# Wafer share of particles released in a sealed carrier

Particles released into the gas of a closed, well-mixed carrier divide among its inner surfaces in proportion to $v_iA_i$, the deposition velocity times the area of each surface. The gas volume sets how long this takes. It does not enter the shares at given $v_i$ and $A_i$.

## Premises and conventions

The inner surfaces of the carrier, including those of the wafer, are divided into parts $i$ with areas $A_i$. The index $w$ marks the top face of the wafer, the face whose particles are counted. The gas volume is $V$, and $c(t)$ is the expected number of airborne particles per volume.

1. **Sealed.** No gas flow carries particles in or out.
2. **Well mixed.** The concentration $c$ is the same throughout the gas. Thin layers next to the surfaces may differ, but their particle content is left out of the balance.
3. **Linear deposition.** The expected number landing on part $i$ per time is $v_iA_ic$. This defines the deposition velocity $v_i\ge 0$, averaged over the part. Each $v_i$ is constant in time, and at least one product $v_iA_i$ is positive.
4. **Landing is final.** A particle that touches a surface stays there.
5. **Independent particles.** Particles neither stick together in the gas nor break up, and each moves independently of the others.

The sum of all products is the clearance rate, a volume per time:

$$
K=\sum_i v_iA_i .
$$

## Step 1: decay of the concentration

Let $N_0$ particles be airborne at $t=0$, with no later release. The airborne number is $Vc$. By premises 1, 4 and 5 it changes through deposition alone, so premise 3 gives

$$
V\frac{dc}{dt}=-\sum_i v_iA_i\,c=-Kc .
$$

Since $K$ and $V$ are constant, separating the variables and integrating from $c(0)=N_0/V$ gives

$$
c(t)=\frac{N_0}{V}\,e^{-t/\tau},\qquad \tau=\frac{V}{K}.
$$

The decay rate is therefore $1/\tau=\sum_i v_iA_i/V$.

## Step 2: number landed on the wafer

The wafer collects particles at the rate $v_wA_wc(t)$. Up to time $t$ it has received

$$
N_w(t)=v_wA_w\int_0^t c(t')\,dt'
=v_wA_w\,\frac{N_0}{V}\,\tau\left(1-e^{-t/\tau}\right).
$$

Inserting $\tau=V/K$ cancels the volume in the prefactor:

$$
N_w(t)=N_0\,\frac{v_wA_w}{K}\left(1-e^{-t/\tau}\right).
$$

For $t\to\infty$ the exponential vanishes, and the final wafer share is

$$
\boxed{\,f_w=\frac{N_w(\infty)}{N_0}=\frac{v_wA_w}{\sum_i v_iA_i}\,}
$$

The cancellation has a direct reading. A larger volume dilutes the particles by the factor $1/V$, which lowers the landing rate, and it lengthens the airborne time by the factor $V$. The product of the two is unchanged.

The same calculation for any other part gives $f_i=v_iA_i/K$. These shares add up to 1, so every released particle is accounted for.

## Step 3: release spread over time

The share does not require a sudden release. Let particles enter the gas from a source inside the carrier at the rate $S(t)\ge 0$, starting from clean gas, $c(0)=0$. The release ends at a time $t_s$, and its total is $N_0=\int_0^{t_s}S\,dt$. The balance becomes

$$
V\frac{dc}{dt}=S(t)-Kc .
$$

After $t_s$ the concentration decays as in Step 1, so $c(\infty)=0$. Integrating the balance over all times then gives

$$
0=N_0-K\int_0^\infty c\,dt
\quad\Longrightarrow\quad
\int_0^\infty c\,dt=\frac{N_0}{K}.
$$

Multiplying by $v_wA_w$ gives the wafer count $N_0v_wA_w/K$, which is again $N_0f_w$.

## Step 4: scatter of the count

For a single particle, the expected number landed on the wafer is the probability of landing there. This probability is $f_w$. By premise 5, the count from $N_0$ particles is then binomial, with

$$
\text{mean}=N_0f_w,\qquad
\text{standard deviation}=\sqrt{N_0f_w(1-f_w)} .
$$

## Step 5: deposition velocity by settling

The boxed result needs values of $v_i$. Take a sphere of diameter $d$ and density $\rho_p$ in a gas of density $\rho_g$ and viscosity $\eta$. Stokes' law holds for slow flow, at a Reynolds number $\rho_gv_sd/\eta\ll1$. With a slip correction factor $C$, the drag at speed $v_s$ is $3\pi\eta dv_s/C$. At constant falling speed it balances weight minus buoyancy:

$$
\frac{3\pi\eta d\,v_s}{C}=\frac{\pi}{6}d^3(\rho_p-\rho_g)g
\quad\Longrightarrow\quad
v_s=\frac{C(\rho_p-\rho_g)g\,d^2}{18\,\eta}.
$$

Consider a horizontal face turned upward, with still gas next to it and no diffusion there. During $dt$ it receives the particles in a column of height $v_s\,dt$, which number $cA_iv_s\,dt$. Hence $v_i=v_s$ for such a face.

Now take a box with a horizontal wafer of top area $A_w$, a floor of area $A_f$, and side walls of perimeter $P$ and height $H$. The side walls have deposition velocity $v_\text{side}$. Faces turned downward are assigned $v_i=0$. Dividing numerator and denominator of the boxed result by $v_s$ gives

$$
f_w=\frac{A_w}{A_w+A_f+(v_\text{side}/v_s)\,PH}.
$$

Two consequences follow:

- If $v_\text{side}=0$, the share is $A_w/(A_w+A_f)$. Particle size, density, gas viscosity and box height all drop out.
- If $v_\text{side}>0$, a taller box has a smaller wafer share. The cause is the added wall area, which changes $K$. It is not the added volume as such.

The floor beneath the wafer counts in full, because premise 2 gives the gas there the same concentration as elsewhere.

## Illustration: silicon fragments in a closed load-lock

A load-lock has been vented and closed, and silicon fragments are suspended in its gas. Residual gas motion is taken to keep the volume mixed as in premise 2.

**Geometry.** The chamber is a box with a square floor of side 400 mm and a height of 100 mm. It holds one horizontal wafer of diameter 300 mm. The wafer's thickness and its supports are left out of the areas and the volume.

**Particle and gas model.** Each fragment is represented by a sphere of diameter 1000 nm. The assumed parameters are:

- particle density 2300 kg/m³
- gas density 1.2 kg/m³
- gas viscosity 1.8 × 10⁻⁵ Pa s
- slip correction factor 1.16
- side-wall deposition velocity 0.001 mm/s
- deposition velocity 0 on the ceiling and the wafer's underside

With $g=$ 9.81 m/s², Step 5 gives a settling velocity of 0.0807 mm/s. The Reynolds number is 5.4 × 10⁻⁶, far below 1, as the use of Stokes' law requires.

| Surface | Area (cm²) | $v_iA_i$ (cm³/s) | Final share |
|---|---:|---:|---:|
| Wafer, top face | 707 | 5.71 | 0.304 |
| Floor | 1600 | 12.9 | 0.688 |
| Side walls | 1600 | 0.160 | 0.00852 |
| Ceiling and wafer underside | 2310 | 0 | 0 |

The clearance rate is $K=$ 18.8 cm³/s and the gas volume is 16000 cm³. The decay time is therefore $\tau=$ 852 s. The airborne fraction falls to 0.01 after $\tau\ln(1/0.01)=$ 3920 s.

For 200 released fragments, the model puts 60.8 on the wafer on average, with a standard deviation of 6.5.

Raising the chamber height to 200 mm doubles the volume at the same floor and wafer areas. The decay time grows to 1690 s, while the wafer share changes from 0.304 to 0.301. With $v_\text{side}=0$ the share would be 0.306 at both heights.

The side-wall deposition velocity $v_\text{side}$ is varied in the plot of the final wafer share, for chamber heights of 100 mm and 200 mm, with the floor and wafer areas and the settling velocity $v_s=$ 0.0807 mm/s held fixed. For $v_\text{side}\ll v_s$ both curves approach the share without wall deposition, 0.306. As $v_\text{side}$ rises the share falls, and the taller chamber has the lower share throughout because of its larger wall area.

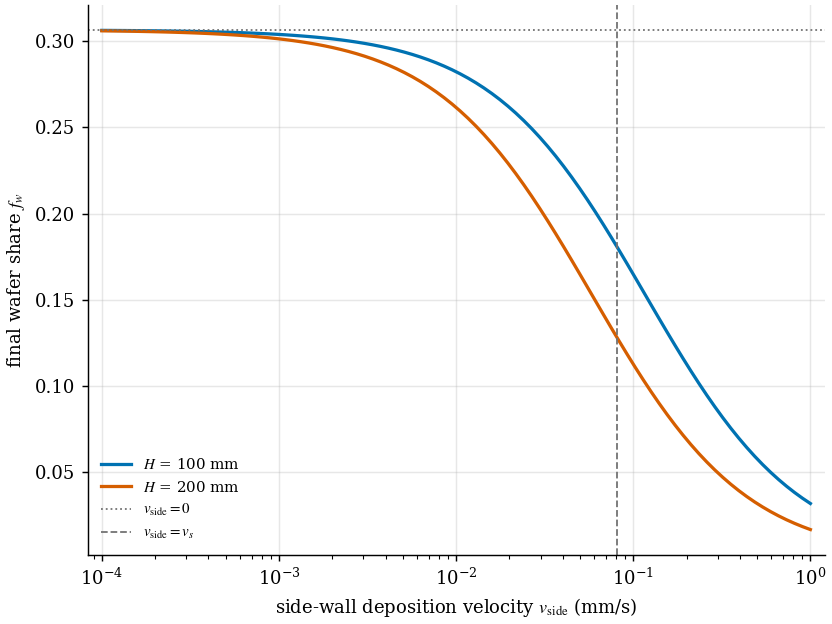

These values belong to the model with its assumed parameters. Within it, **the final wafer share is 0.304**.